# Screened alignment of charge-neutrality levels

**Statement.** Two semiconductors or insulators A and B meet at a plane interface. Gap states near the interface exchange charge in proportion to the mismatch that remains between the two charge-neutrality levels. The conduction-band offset is then

$$E_c^B-E_c^A=(\Phi_B-\chi_B)-(\Phi_A-\chi_A)+S\,(\Phi_A-\Phi_B),\qquad S=\frac{1}{1+e^2N\delta/\varepsilon_0}.$$

For $S=1$ this is the Anderson rule $E_c^B-E_c^A=\chi_A-\chi_B$. For $S\to0$ it is the Tersoff rule, in which the neutrality levels line up.

**Conventions.** All levels are electron energies, and $e>0$ is the elementary charge. A fills $z<0$ and B fills $z>0$.

- $E_{vac}^X$ is the vacuum level of solid X. It is defined at the free surface of X and is carried along rigidly when the electrostatic potential of X shifts.
- $\chi_X=E_{vac}^X-E_c^X$ is the electron affinity.
- $\Phi_X=E_{vac}^X-E_N^X$ is the depth of the neutrality level $E_N^X$ below vacuum. Gap states of X filled exactly up to $E_N^X$ carry no net charge.
- $\Delta=E_{vac}^B-E_{vac}^A$ is the step produced by the interface dipole. A positive $\Delta$ raises the levels of B.
- $M=E_N^B-E_N^A$ is the actual mismatch, and $M_0=\Phi_A-\Phi_B$ is its value at $\Delta=0$.
- $D_A$ and $D_B$ are the densities of interface gap states per area and energy. $N$ is the combination of them found in Problem 2, and $\delta$ is the distance between the centres of the two interface charges.

**Premises.** The densities $D_A$ and $D_B$ are constant over the energies whose filling changes. The gap states of both solids are filled up to one common level $E_F$ and are empty above it. Together they carry no net charge. The bands are flat outside the dipole layer, and the whole step $\Delta$ acts between the gap states of A and those of B. All displaced charge is counted in the gap-state charge, so the permittivity of the layer is $\varepsilon_0$.

## Problem 1. Offsets and the dipole step

Express the conduction-band offset and the neutrality-level mismatch through $\Delta$. Then eliminate $\Delta$.

**Answer.**

$$E_c^B-E_c^A=\chi_A-\chi_B+\Delta,\qquad M=M_0+\Delta,$$

$$E_c^B-E_c^A=(\Phi_B-\chi_B)-(\Phi_A-\chi_A)+M.$$

**Proof.** By definition $E_c^X=E_{vac}^X-\chi_X$. Subtracting the equation for A from that for B gives the first relation. In the same way $E_N^X=E_{vac}^X-\Phi_X$ gives $M=\Phi_A-\Phi_B+\Delta$, which is the second.

The second relation yields $\Delta=M-\Phi_A+\Phi_B$. Inserted in the first, it gives

$$E_c^B-E_c^A=\chi_A-\chi_B-\Phi_A+\Phi_B+M,$$

and regrouping by solid gives the third relation.

The difference $\Phi_X-\chi_X=E_c^X-E_N^X$ is the height of the conduction edge above the neutrality level. It contains no vacuum level. The vacuum levels can therefore enter the offset only through $M$, and the remaining task is to find $M$.

## Problem 2. Charge held by the gap states

Find the common filling level $E_F$ and the charge per area $\sigma$ on the B side for a given mismatch $M$.

**Answer.**

$$E_F=\frac{D_AE_N^A+D_BE_N^B}{D_A+D_B},\qquad \sigma=eNM,\qquad N=\frac{D_AD_B}{D_A+D_B}.$$

**Proof.** Filling the states of X from $E_N^X$ up to $E_F$ adds $D_X(E_F-E_N^X)$ electrons per area. If $E_F$ lies below $E_N^X$, this number is negative and electrons are missing. The two charges are

$$\sigma_A=-eD_A(E_F-E_N^A),\qquad \sigma_B=-eD_B(E_F-E_N^B).$$

The premise $\sigma_A+\sigma_B=0$ is a linear equation for $E_F$, and its solution is the weighted mean stated above. From it,

$$E_F-E_N^B=\frac{D_A(E_N^A-E_N^B)}{D_A+D_B}=-\frac{D_A}{D_A+D_B}\,M.$$

Multiplication by $-eD_B$ gives $\sigma=\sigma_B=eNM$, while the A side carries $-\sigma$.

For $M>0$ the neutrality level of B is the higher one. Electrons have then moved from B to A, and B is positive.

The densities combine as $1/N=1/D_A+1/D_B$, so $N$ is smaller than either of them. If one solid has no gap states at the interface, $N=0$ and no charge is exchanged, however many states the other solid has.

## Problem 3. Step across a layer of spread charge

The charge on the A side decays into A as $e^{z/\lambda_A}$, and the charge on the B side decays into B as $e^{-z/\lambda_B}$. Find $\Delta$.

**Answer.**

$$\Delta=-\frac{e\sigma\delta}{\varepsilon_0},\qquad \delta=\lambda_A+\lambda_B.$$

**Proof.** Normalised to $-\sigma$ and $+\sigma$ per area, the charge density is

$$\rho(z)=-\frac{\sigma}{\lambda_A}e^{z/\lambda_A}\ (z<0),\qquad \rho(z)=\frac{\sigma}{\lambda_B}e^{-z/\lambda_B}\ (z>0).$$

The bands are flat far inside A, so the field vanishes there. Gauss's law gives the field as the charge accumulated from the left, divided by $\varepsilon_0$:

$$F(z)=-\frac{\sigma}{\varepsilon_0}e^{z/\lambda_A}\ (z<0),\qquad F(z)=-\frac{\sigma}{\varepsilon_0}e^{-z/\lambda_B}\ (z>0).$$

The field also vanishes far inside B, as the flat bands there require. The electrostatic potential $\varphi$ rises from A to B by

$$\varphi(\infty)-\varphi(-\infty)=-\int_{-\infty}^{\infty}F\,dz=\frac{\sigma}{\varepsilon_0}(\lambda_A+\lambda_B).$$

An electron has potential energy $-e\varphi$, which gives the stated $\Delta$.

The centre of the A charge lies at $z=-\lambda_A$ and that of the B charge at $z=\lambda_B$. Their distance is $\delta$, so two thin sheets placed at the centres produce the same step.

If the layer has a uniform background permittivity $\kappa\varepsilon_0$ whose polarisation is not counted in $\sigma$, Gauss's law for $\sigma$ contains $\kappa\varepsilon_0$. Every later formula then holds with $\varepsilon_0$ replaced by $\kappa\varepsilon_0$.

## Problem 4. The self-consistent offset

Combine the three preceding results and prove the statement at the head of this entry.

**Answer.** With $g=e^2N\delta/\varepsilon_0$ and $S=1/(1+g)$,

$$M=SM_0,\qquad \Delta=-(1-S)M_0,$$

and the offset is the one stated.

**Proof.** The charge $\sigma=eNM$ creates the step

$$\Delta=-\frac{e^2N\delta}{\varepsilon_0}M=-gM.$$

Problem 1 gives $M=M_0+\Delta$. Hence $M=M_0-gM$, and

$$M=\frac{M_0}{1+g}=SM_0.$$

The step follows as $\Delta=M-M_0=-(1-S)M_0$. Inserting $M=S(\Phi_A-\Phi_B)$ in the third relation of Problem 1 gives the stated offset.

*Anderson limit.* For $N\delta\to0$, $g\to0$ and $S\to1$. The neutrality depths cancel:

$$(\Phi_B-\chi_B)-(\Phi_A-\chi_A)+\Phi_A-\Phi_B=\chi_A-\chi_B.$$

*Tersoff limit.* For $N\delta\to\infty$, $S\to0$ and $M\to0$. The offset becomes $(\Phi_B-\chi_B)-(\Phi_A-\chi_A)$.

The charge has to be computed from $M$ and not from $M_0$. With $M_0$ in its place the step would be $-gM_0$ and the mismatch $(1-g)M_0$. For $g>1$ that mismatch has the opposite sign to $M_0$, whereas $SM_0$ keeps the sign of $M_0$ for every positive $g$.

## Problem 5. The same result from an energy minimum

Treat the two charges as thin sheets a distance $\delta$ apart. Starting from $\Delta=0$ with both sets of states filled to their neutrality levels, move $n$ electrons per area from B to A. Find the energy $W(n)$ per area and its minimum.

**Answer.**

$$W(n)=-M_0n+\frac{n^2}{2NS},\qquad n^*=NSM_0,\qquad W(n^*)=-\tfrac12NSM_0^2.$$

**Proof.** Suppose that $\nu$ electrons per area have already moved. The next one leaves B at the energy $E_N^B-\nu/D_B$ and enters A at $E_N^A+\nu/D_A$, both taken at $\Delta=0$. This changes the energy by

$$-M_0+\nu\left(\frac1{D_A}+\frac1{D_B}\right)=-M_0+\frac{\nu}{N}.$$

The electron also moves against the field of the charge already displaced, which costs $e^2\delta\nu/\varepsilon_0$. The total per electron is

$$-M_0+\frac{\nu}{N}\left(1+\frac{e^2N\delta}{\varepsilon_0}\right)=-M_0+\frac{\nu}{NS}.$$

Integration from $0$ to $n$ gives $W(n)$. Its second derivative $1/(NS)$ is positive, so the zero of the first derivative, $n^*=NSM_0$, is a minimum. A negative $n^*$ means transfer from A to B.

The charge on B is $en^*=eNSM_0$, which equals $eNM$ with $M=SM_0$. This confirms Problem 4 without using its feedback equation.

The factor $S$ can be read as a ratio of capacitances per area. With $C_g=\varepsilon_0/\delta$ for the layer and $C_q=e^2N$ for the filling of states,

$$S=\frac{C_g}{C_g+C_q}.$$

## Problem 6. What the factor S measures

(a) Write the offset as a mean of the Anderson and Tersoff values. (b) A change of surface dipole raises both $\chi_B$ and $\Phi_B$ by $x$, at fixed $S$. How does the offset respond? (c) At which $N$ does the offset lie midway between the two limits, and how does it respond to a small relative change of $N$?

**Answer.** (a)

$$E_c^B-E_c^A=S(\chi_A-\chi_B)+(1-S)\left[(\Phi_B-\chi_B)-(\Phi_A-\chi_A)\right].$$

(b) It changes by $-Sx$. (c) The midpoint lies at $N_{1/2}=\varepsilon_0/(e^2\delta)$, and

$$N\frac{\partial(E_c^B-E_c^A)}{\partial N}=-S(1-S)M_0.$$

**Proof.** (a) Denote the Tersoff value by $T$. Problem 4 shows that the Anderson value is $T+M_0$. The offset is $T+SM_0=S(T+M_0)+(1-S)T$. Since $0<S<1$ for positive $N\delta$, the offset lies between the two limits whenever $M_0\ne0$.

(b) The difference $\Phi_B-\chi_B$ is unchanged, so $T$ is unchanged. The term $S(\Phi_A-\Phi_B)$ changes by $-Sx$. Thus $S$ is the fraction of an added surface dipole that survives in the band offset.

(c) The midpoint requires $S=1/2$, hence $g=1$, which gives $N_{1/2}$. At fixed $\delta$ the quantity $g$ is proportional to $N$, so

$$N\frac{\partial S}{\partial N}=-\frac{g}{(1+g)^2}=-S(1-S).$$

Multiplication by $M_0$ gives the stated response. The product $S(1-S)$ has its maximum, $1/4$, at $S=1/2$. A small relative change of $N$ therefore shifts the offset most at the midpoint, and less towards either limit.

## Problem 7. Stacks of three solids

Write $O_{XY}=E_c^Y-E_c^X$ for the offset at an interface with factor $S_{XY}$. A layer C with flat bands is inserted between A and B, thick enough for its two interfaces to be independent. When does it leave the total offset between A and B unchanged?

**Answer.** The change caused by the layer is

$$O_{AC}+O_{CB}-O_{AB}=(S_{AC}-S_{AB})(\Phi_A-\Phi_C)+(S_{CB}-S_{AB})(\Phi_C-\Phi_B).$$

It vanishes if all three factors are equal.

**Proof.** Let $b_X=\Phi_X-\chi_X$. Each offset has the form $O_{XY}=b_Y-b_X+S_{XY}(\Phi_X-\Phi_Y)$. In the combination $O_{AC}+O_{CB}-O_{AB}$ the terms in $b$ cancel, and

$$S_{AC}(\Phi_A-\Phi_C)+S_{CB}(\Phi_C-\Phi_B)-S_{AB}(\Phi_A-\Phi_B)$$

remains. Splitting $\Phi_A-\Phi_B=(\Phi_A-\Phi_C)+(\Phi_C-\Phi_B)$ in the last term gives the answer.

The Anderson rule has $S=1$ at every interface and the Tersoff rule has $S=0$ at every interface. Both are therefore transitive. With unequal factors, an interlayer can change the offset between the outer solids.

## Problem 8. A model Ta₂O₅/Si junction

Let A be silicon and B be Ta₂O₅. The gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021). All other parameters are assumed, so the results are those of the model:

| Assumed parameter | Si (A) | Ta₂O₅ (B) |
|---|---|---|
| Gap $E_g$ (eV) | row value above | 4.4 |
| Affinity $\chi$ (eV) | 4.0 | 3.2 |
| Neutrality depth $\Phi$ (eV) | 4.9 | 4.5 |
| Gap-state density $D$ (cm⁻² eV⁻¹) | 10¹⁴ | 5 × 10¹³ |
| Decay length $\lambda$ (nm) | 0.3 | 0.1 |

Find the band offsets, the dipole step and the transferred charge. Then find how the offsets respond when $N$ is halved or doubled.

**Answer.** The conduction edge of the model oxide lies 0.517 eV above that of silicon, and its valence edge lies 2.76 eV below that of silicon. The dipole step is $\Delta$ = −0.283 eV.

**Solution.** *Screening.* The series combination of the state densities is $N$ = 3.33 × 10¹³ cm⁻² eV⁻¹, and the charge separation is $\delta$ = 0.400 nm. These give $g$ = 2.41 and $S$ = 0.293. The midpoint density of Problem 6 is 1.38 × 10¹³ cm⁻² eV⁻¹. The model has a larger $N$, so its offset is closer to the Tersoff value than to the Anderson value.

*Mismatch and charge.* With vacuum levels aligned, the neutrality level of the oxide is higher by $M_0$ = 0.400 eV. Electrons move to the silicon side until the mismatch is $M$ = 0.117 eV. Their number per area is $NM$ = 3.91 × 10¹² cm⁻². The oxide side is left positive, which lowers the oxide bands and makes $\Delta$ negative.

*Conduction bands.* The Anderson value is 0.800 eV and the Tersoff value is 0.400 eV. Adding $M$ to the Tersoff value gives 0.517 eV. Had the charge been computed from $M_0$, the result would have been −0.165 eV, which lies outside the interval between the two limits.

*Valence bands.* From $E_v^X=E_c^X-E_g^X$,

$$E_v^A-E_v^B=(E_g^B-E_g^A)-(E_c^B-E_c^A),$$

which equals 2.76 eV. Both barriers are positive, so the silicon gap lies inside the oxide gap.

*Response to the state density.* The hole barrier is $E_v^A-E_v^B$, and $\delta$ is kept fixed.

| Case | $S$ | $E_c^B-E_c^A$ (eV) | Hole barrier (eV) |
|---|---|---|---|
| Anderson limit | 1 | 0.800 | 2.48 |
| $N$ halved | 0.453 | 0.581 | 2.70 |
| $N$ as assumed | 0.293 | 0.517 | 2.76 |
| $N$ doubled | 0.172 | 0.469 | 2.81 |
| Tersoff limit | 0 | 0.400 | 2.88 |

The two barriers have the same sum in every row, $E_g^B-E_g^A$. Charge transfer redistributes the gap difference between the two band edges without changing it.

The conduction-band offset falls smoothly from near the Anderson limit to near the Tersoff limit as $N$ grows, and at the $N$ of the model junction it is already closer to the Tersoff limit. The curve is the screened offset as a function of $N$, with $\delta$ = 0.400 nm and the affinities and neutrality depths of the model held fixed.

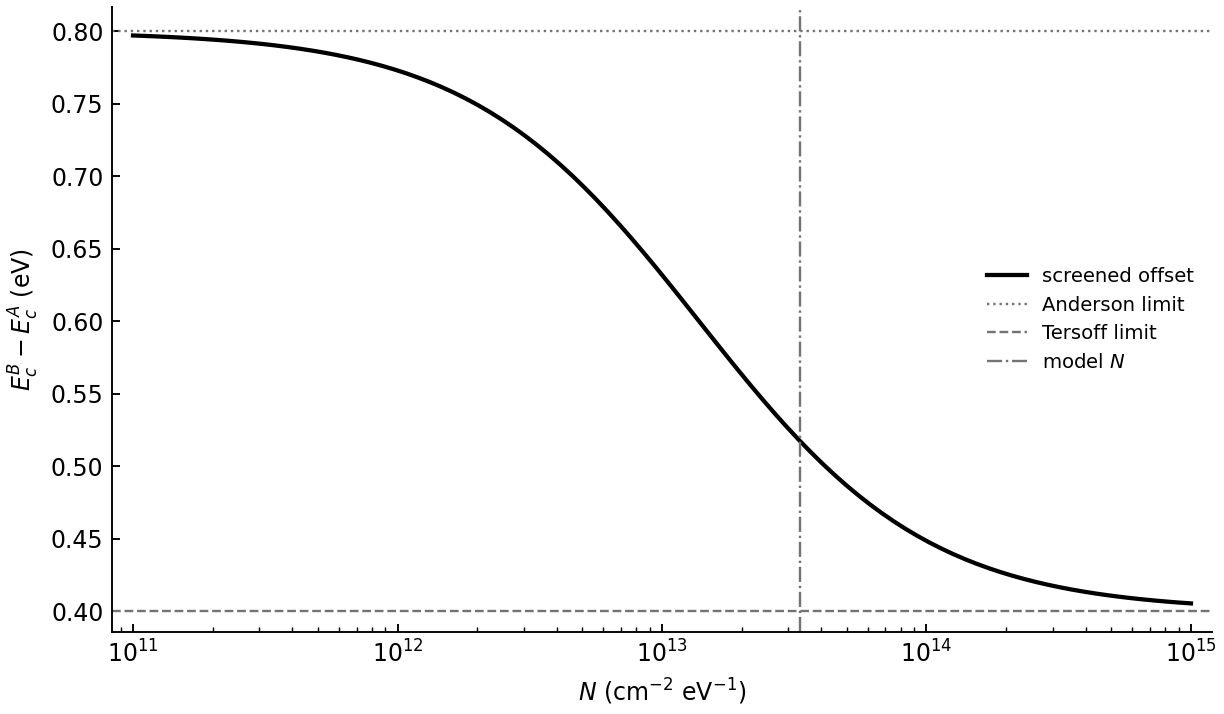

*Check of the filling.* The common level $E_F$ lies 0.0391 eV above the neutrality level of silicon. That neutrality level is 0.220 eV above the silicon valence edge, and the neutrality level of the oxide is 0.783 eV below the silicon conduction edge. The interval between the two neutrality levels, which contains $E_F$, thus lies within both gaps. The states whose filling changes are gap states of both solids, as the derivation requires.